Permittivity sensitivity and sum rule for wire capacitance

A Cu line sits in SiCOH under a SiCN cap. If the permittivity of one film changes slightly, the capacitance of the line changes, to first order, by an amount that can be read from the field already present in that film. The rule is derived twice below and then applied to a model stack.

1. Setting and claim

The signal line is at potential V. All other Cu is tied together at potential 0, so the structure has two terminals. The dielectric space is divided into films i = 1 … n, and a film may consist of several separate pieces. These premises hold throughout:

• Film i has a uniform, scalar, real permittivity εᵢ > 0 that does not depend on the field. It is an absolute permittivity, εᵢ = kᵢε₀.
• The dielectric holds no free charge, and the Cu surfaces are equipotentials.
• No flux crosses the outer walls of the dielectric space.
• The geometry stays fixed when a permittivity changes.

With E = −∇φ and D = εE, the field obeys ∇·D = 0. The potential φ and the normal component of D are continuous at film interfaces. The line carries charge Q, and C = Q/V. For a long line, C and Q are taken per unit length and volume integrals become integrals over the cross-section.

Write ∫ᵢ for an integral over film i and ∫ for one over the whole dielectric. Define

Sᵢ = ∫ᵢ E² dτ / V²,  fᵢ = εᵢSᵢ/C.

The claim is

∂C/∂εᵢ = Sᵢ,  Σᵢ εᵢ ∂C/∂εᵢ = C.

Equivalently, ∂ln C/∂ln εᵢ = fᵢ and Σᵢ fᵢ = 1. In terms of relative permittivity, ∂C/∂kᵢ = ε₀Sᵢ.

One tool serves both derivations. Let G be a field with ∇·G = 0, a continuous normal component at interfaces and no flux through the outer walls. Let q be the flux of G that leaves the line. Let ψ be a continuous potential equal to ψ_L on the line and 0 on the grounded Cu. Since ∇·(ψG) = ∇ψ·G, the divergence theorem gives

∫ (−∇ψ)·G dτ = ψ_L q.  (1)

The sign is positive because the normal pointing out of the dielectric points into the line.

2. First derivation: two energy bounds

Step 1, the sum of energies. Put ψ = φ and G = D in (1):

∫ εE² dτ = VQ = CV².  (2)

The left side is twice the stored energy. Splitting it by film and dividing by V² gives Σᵢ εᵢSᵢ = C. Hence fᵢ is the fraction of the field energy in film i, and the fractions add to one.

Step 2, an upper bound. Take any trial potential φ + u, where u = 0 on all Cu. Then

∫ ε|∇(φ + u)|² dτ = CV² + ∫ ε|∇u|² dτ + 2∫ ε∇φ·∇u dτ.

The last term vanishes by (1), because u = 0 on the line. The middle term is not negative, so no trial potential gives less than CV².

Now change εᵢ to εᵢ + δ > 0 and call the new capacitance C′. The old potential is a valid trial for the new stack:

C′V² ≤ CV² + δ∫ᵢ E² dτ, so C′ ≤ C + δSᵢ.  (3)

Step 3, a lower bound. Hold the charge at Q and take a trial flux field D + G, where G has the properties required for (1) and q = 0. Then

∫ |D + G|²/ε dτ = Q²/C + ∫ G²/ε dτ + 2∫ E·G dτ.

The last term is 2Vq = 0, so no trial flux field gives less than Q²/C. The old D is a valid trial for the new stack, since its divergence and its total flux do not involve the permittivity:

Q²/C′ ≤ Q²/C − [1/εᵢ − 1/(εᵢ + δ)] ∫ᵢ D² dτ.

Insert ∫ᵢ D² dτ = εᵢ²SᵢV² and Q = CV, and write x = δ/εᵢ:

C/C′ ≤ 1 − fᵢx/(1 + x) = [1 + (1 − fᵢ)x]/(1 + x).

Both sides are positive for x > −1, because 0 ≤ fᵢ ≤ 1. Inverting, subtracting 1 and joining the result to (3) gives

fᵢx/[1 + (1 − fᵢ)x] ≤ C′/C − 1 ≤ fᵢx.  (4)

Step 4, the derivative. Divide (4) by x. For negative x the inequalities reverse. As x → 0, both outer expressions tend to fᵢ, so (C′/C − 1)/x tends to fᵢ as well. Therefore ∂C/∂εᵢ = fᵢC/εᵢ = Sᵢ. With step 1, the sum rule follows.

3. Second derivation: reciprocity of charges and scaling

Step 1, a difference formula. Compare two stacks with the same geometry and the same V. One has permittivity ε, field E and charge Q; the other has ε′, E′ and Q′. Use (1) twice, each time pairing the potential of one stack with the flux of the other:

∫ εE′·E dτ = VQ,  ∫ ε′E·E′ dτ = VQ′.

Subtract and divide by V²:

C′ − C = (1/V²) ∫ (ε′ − ε) E·E′ dτ.  (5)

This holds for finite changes in any number of films.

Step 2, the derivative. Change film i alone by δ, with εᵢ + δ > 0. Then (5) reads

(C′ − C)/δ = (1/V²) ∫ᵢ E·E′ dτ.

It remains to show that the right side tends to Sᵢ. Let u = φ′ − φ, which vanishes on all Cu. By (1), ∫ ε′∇φ′·∇u dτ = 0 and ∫ ε∇φ·∇u dτ = 0. Their difference is

∫ ε′|∇u|² dτ = −δ∫ᵢ ∇φ·∇u dτ.

Let ‖·‖ᵢ denote the square root of the integral of the squared field over film i. Keep film i alone on the left, and apply the Cauchy–Schwarz inequality on the right:

(εᵢ + δ)‖∇u‖ᵢ² ≤ |δ| ‖E‖ᵢ ‖∇u‖ᵢ, so ‖∇u‖ᵢ ≤ |δ| ‖E‖ᵢ/(εᵢ + δ).

Since E′ = E − ∇u, the integral ∫ᵢ E·E′ dτ differs from ∫ᵢ E² dτ by at most |δ| ‖E‖ᵢ²/(εᵢ + δ). This tends to zero with δ, hence ∂C/∂εᵢ = Sᵢ.

Step 3, the sum rule. Double every permittivity. The old potential still satisfies ∇·(ε′∇φ) = 0 and all boundary conditions, so by uniqueness E′ = E. The flux doubles, and C′ = 2C. Equation (5) with ε′ − ε = ε becomes

C = (1/V²) ∫ εE² dτ = Σᵢ εᵢSᵢ = Σᵢ εᵢ ∂C/∂εᵢ.

4. What each route assumes

Both routes use the premises of section 1 and identity (1).

The first route compares energies. It needs positive permittivities so that the added terms ∫ ε|∇u|² dτ and ∫ G²/ε dτ cannot be negative. It does not need the field of the changed stack, and it yields the finite bounds (4).

The second route compares charges. Formula (5) uses the solutions for both stacks, but no minimum principle. Positivity enters when the limit δ → 0 is taken. The sum rule additionally uses uniqueness and the linear scaling of flux with permittivity.

5. Worked example: changing the cap

Consider a model line of width w = 100 nm and height h = 50 nm. Grounded Cu neighbours stand at a distance s = 50 nm on both sides, across SiCOH. A grounded plane lies b = 50 nm below, also across SiCOH. Above the line come t = 10 nm of SiCN, then d = 40 nm of SiCOH, then a grounded plane. The assumed relative permittivities are k₁ = 2.7 for SiCOH and k₂ = 5.0 for SiCN.

The model confines the flux to four rectangular blocks: two beside the line, one below and one above. No flux crosses their free edges, and the corner regions are left out. The field is then uniform in each film of each block.

In the upper block, continuity of D and the total voltage V give

E(SiCN) = k₁V/(k₁t + k₂d),  E(SiCOH) = k₂V/(k₁t + k₂d).

Integrating E²/V² over the cross-section gives

S₂ = wt k₁²/(k₁t + k₂d)²,
S₁ = 2h/s + w/b + wd k₂²/(k₁t + k₂d)².

The capacitance per unit length is

C = ε₀[k₁(2h/s + w/b) + k₁k₂w/(k₁t + k₂d)] = 148 pF/m.

The energy fractions are f₁ = 95.8 % in SiCOH and f₂ = 4.22 % in SiCN. They add to one, as the sum rule demands.

Now let the cap be replaced by one with an assumed relative permittivity of 4.0 and the same thickness. Then x = −0.200. From the original field alone, (4) places the relative change of C between −1.04 % and −0.845 %. Recomputing C with the new cap gives −1.03 %, which lies inside these bounds. The upper bound is also the linear estimate f₂x, so in this model the linear estimate understates the reduction.

The two bounds and the recomputed change touch at the original cap permittivity and separate on either side of it, with the recomputed change lying closer to the lower bound. The curves show the relative change of C against the relative permittivity of the new cap, for an original cap with k₂ = 5.0, SiCOH with k₁ = 2.7, a cap thickness of 10 nm and the other dimensions as above.

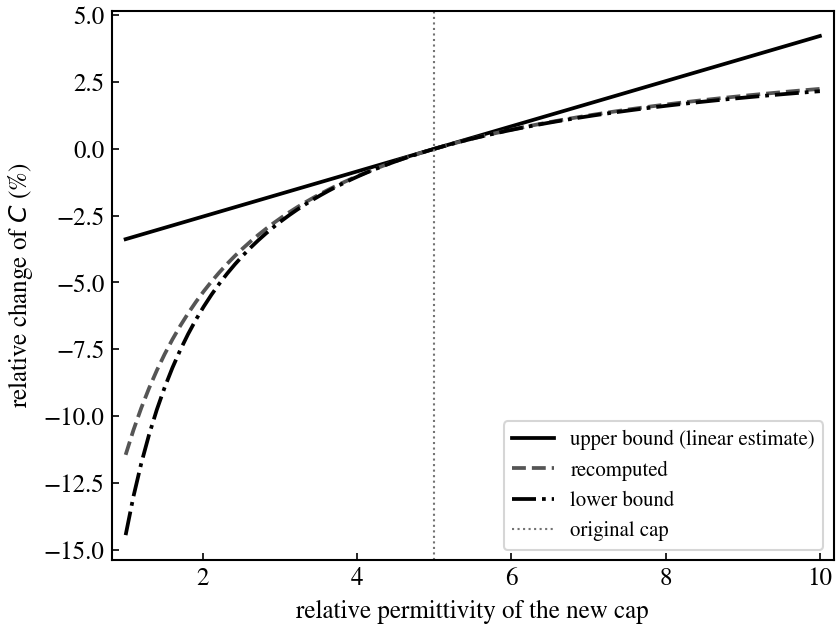

The procedure for any stack that meets the premises is to solve for the field once, integrate εE² film by film, and divide by CV², with C = Q/V found separately from the flux of D that leaves the line. Each fraction is the percentage change of C per percent change of that film's permittivity, in the limit of small changes. By (2) the fractions add to one, so a sum that differs from one reveals an error in the calculation.